# How wide is the hysteresis of a ferroelectric gate above a fixed capacitance?

> My gate stack has 5 nm of hafnium zirconium oxide in series with a silicon inversion layer, which I hold at a fixed capacitance $C$ per area. The film has the uniform Landau energy $aP^2+bP^4$ per volume, with $a<0$ and $b>0$. How wide is the loop in gate voltage under a slow sweep, when does it vanish, and how does it scale with thickness, capacitance and the Landau coefficients?

## Short answer

Write $\alpha=-a>0$. The loop width, meaning the difference between the two switching voltages, is

$$W=\frac{8}{3}\,\frac{t\,\alpha^{3/2}}{\sqrt{6b}}\left(1-\frac{t_c}{t}\right)^{3/2}\quad (t>t_c),\qquad t_c=\frac{1}{2\alpha C},$$

and $W=0$ for $t\le t_c$. One ratio, $x=t/t_c=2\alpha Ct$, decides the regime.

## Premises and derivation

Let $P$ be the normal electric displacement, equal to the free charge per area on the gate. The Landau energy then includes the field energy in the film. The film stays uniform, $C$ is the same for every $P$ on the loop, and the sweep is quasi-static. The state leaves a branch when that branch loses local stability, without thermal activation. The sweep extends beyond both switching voltages.

At gate voltage $V$ the energy per area is

$$G=t(-\alpha P^2+bP^4)+\frac{P^2}{2C}-VP .$$

Setting $\partial G/\partial P=0$ gives

$$V=-AP+4btP^3,\qquad A=2\alpha t-\frac1C=2\alpha t\left(1-\frac1x\right).$$

A constant work-function offset shifts both switching voltages equally and leaves $W$ unchanged.

A state is locally stable where $dV/dP=-A+12btP^2>0$. For $x\le1$, $A\le0$, so $V$ increases strictly with $P$. Each voltage has one state and there is no loop.

For $x>1$ the branches end at $P=\pm P_t$, where

$$P_t=\sqrt{\frac{A}{12bt}}=P_s\sqrt{1-\frac1x},\qquad P_s=\sqrt{\frac{\alpha}{6b}} .$$

On the upward sweep the lower branch ends at $P=-P_t$, at the voltage $AP_t-4btP_t^3=\tfrac23AP_t$. By symmetry the downward sweep switches at $-\tfrac23AP_t$. Hence $W=\tfrac43AP_t$, which is the stated formula. With $P_s$ it reads $W=\tfrac83\,t\alpha P_s(1-1/x)^{3/2}$.

At the upward switching voltage the cubic has a double root at $-P_t$. Its roots sum to zero, so the state lands at $+2P_t$.

## What dimensions alone fix

In volts, metres and coulombs, the units are

- $\alpha$: V m/C
- $b$: V m⁵/C³
- $t$: m
- $C$: C/(V m²)

Four parameters with three independent dimensions leave one dimensionless group, $\alpha Ct$. Therefore

$$W=\frac{t\,\alpha^{3/2}}{\sqrt b}\,f(2\alpha Ct).$$

The group does not contain $b$. So $W\propto b^{-1/2}$ at any $x>1$, and $b$ cannot move the threshold. Small $b$ widens an existing loop and large $b$ narrows it. The stability calculation supplies $f(x)=\frac{8}{3\sqrt6}(1-1/x)^{3/2}$ above threshold.

## Small and large regimes

Vary one parameter at a time. The thresholds are $t_c$, $C_c=1/(2\alpha t)$ and $\alpha_c=1/(2Ct)$, and in each case $x$ is the parameter divided by its threshold. Put $\delta=x-1$ and define the voltage scales

$$w_t=\frac{4P_s}{3C},\qquad w_C=\frac83t\alpha P_s,\qquad w_\alpha=\frac83\frac{t\,\alpha_c^{3/2}}{\sqrt{6b}} .$$

Each scale is independent of the parameter being varied.

| Varied | Full law | Just above threshold | Far above threshold |
|---|---|---|---|
| $t$ | $w_t\,\delta^{3/2}x^{-1/2}$ | $w_t\,\delta^{3/2}(1-\delta/2)$ | $w_t\,(x-3/2)$ |
| $C$ | $w_C\,(\delta/x)^{3/2}$ | $w_C\,\delta^{3/2}(1-3\delta/2)$ | $w_C\,(1-3/(2x))$ |
| $\alpha$ | $w_\alpha\,\delta^{3/2}$ | $w_\alpha\,\delta^{3/2}$ | $w_\alpha\,x^{3/2}(1-3/(2x))$ |

The corrections follow from the binomial series. For example,

$$\left(1-\frac1x\right)^{3/2}=1-\frac{3}{2x}+\frac{3}{8x^2}+\dots$$

The $\alpha$ row has no correction near threshold because the capacitor replaces $\alpha$ by $\alpha-\alpha_c$ in the loop width of the film alone.

**Thick film or large capacitance.** The first two terms give

$$W\simeq\frac83t\alpha P_s-\frac{2P_s}{C}.$$

The first term is the width for the film alone. The second is the capacitor's voltage $P_s/C$ at each of the two unshifted turning points. The shift of those points enters at second order in $1/C$, because $V(P)$ is stationary there.

**Below threshold.** The voltage across the capacitor is $V_s=P/C$, so at $P=0$

$$\frac{dV_s}{dV}=\frac{1}{1-x}=1+x+\dots\qquad(x<1).$$

A thin film or a small $C$ thus gives a gain near one, with leading correction $x$. The gain diverges as $x\to1$. At $x=1$ the linear term vanishes and $P=(V/4bt_c)^{1/3}$.

## Where the crossovers lie

Above threshold the local exponents are

$$\frac{\partial\ln W}{\partial\ln t}=1+\frac{3}{2(x-1)},\qquad
\frac{\partial\ln W}{\partial\ln C}=\frac{3}{2(x-1)} .$$

The 1 in the thickness exponent belongs to the film alone, and the other term comes from the threshold. They are equal at $x=5/2$, which I take as the crossover:

- $x<1$: no loop, gain $1/(1-x)$ at $P=0$. The gain reaches 2 at $x=1/2$.
- $1<x<5/2$: the threshold term dominates the thickness exponent.
- $x>5/2$: the film's own linear scaling dominates it.

## Numbers for the 5 nm stack

I represent the inversion layer by a silicon plate capacitor, $C=\varepsilon_0\varepsilon_{\rm Si}/d$. The compiled static dielectric constant is 11.7 (Ioffe Institute), and the charge distance is an assumed $d$ = 0.8 nm. The film has assumed coefficients $\alpha$ = 10⁹ V m/C and $b$ = 10¹⁰ V m⁵/C³. The voltages and thresholds below therefore belong to this model, not to a measured oxide.

- Series capacitance: $C$ = 0.129 F/m²
- Threshold thickness: $t_c$ = 3.86 nm, so $x$ = 1.29
- Crossover thickness: $5t_c/2$ = 9.65 nm
- Width for the film alone: 1.72 V
- **Width with the series capacitor: $W$ = 0.187 V**
- Charge at the turning point: $P_t$ = 0.0616 C/m²

The stack has a loop and sits on the threshold side of the crossover. Its thickness exponent is 6.09, and its capacitance exponent is 5.09. A small fractional change in thickness is multiplied by the first number in $W$.

Since $C\propto1/d$, the loop closes when $d$ reaches $2\alpha t\varepsilon_0\varepsilon_{\rm Si}$ = 1.04 nm.

With everything but thickness held fixed, the full law and the two-term expansions give:

| $t$ (nm) | $x$ | Full $W$ (V) | Near-threshold form (V) | Thick-film form (V) |
|---|---|---|---|---|
| 4 | 1.04 | 0.00890 | 0.00889 | −0.617 |
| 5 | 1.29 | 0.187 | 0.182 | −0.273 |
| 10 | 2.59 | 1.66 | 0.546 | 1.45 |
| 20 | 5.18 | 4.99 | −12.4 | 4.89 |

The near-threshold form is closer in the first two rows, and the thick-film form is closer in the last two. A negative entry marks an expansion used outside its regime, since $W$ cannot be negative. For the 5 nm stack, subtracting $2P_s/C$ from the film's own width therefore fails.

The plot below shows the full law and both expansions against film thickness, with $C$ = 0.129 F/m², $\alpha$ = 10⁹ V m/C and $b$ = 10¹⁰ V m⁵/C³ held fixed. The full width leaves zero at $t_c$ = 3.86 nm, first follows the near-threshold form, and then approaches the thick-film line from above. The near-threshold form bends back down in thicker films, while the thick-film line is negative in films only slightly above threshold.

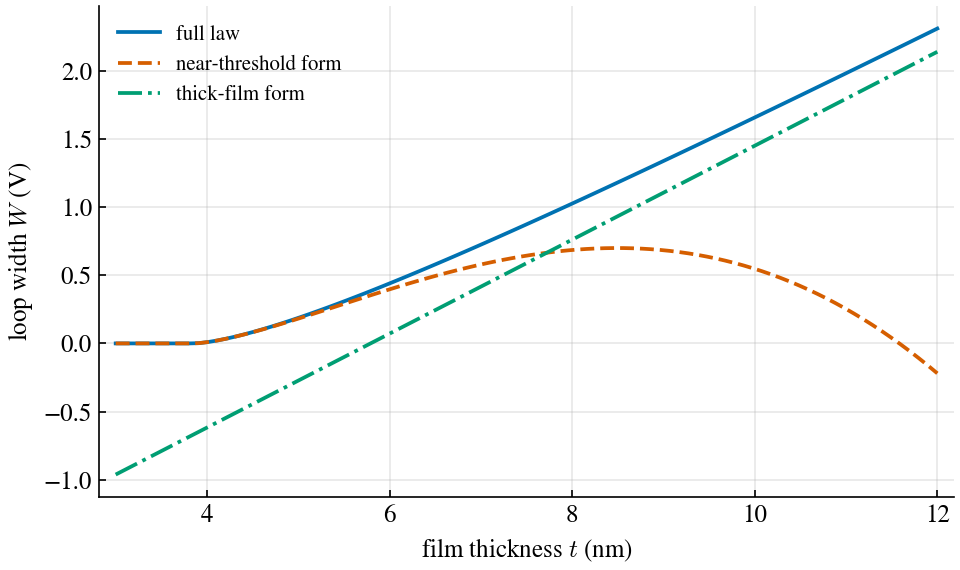

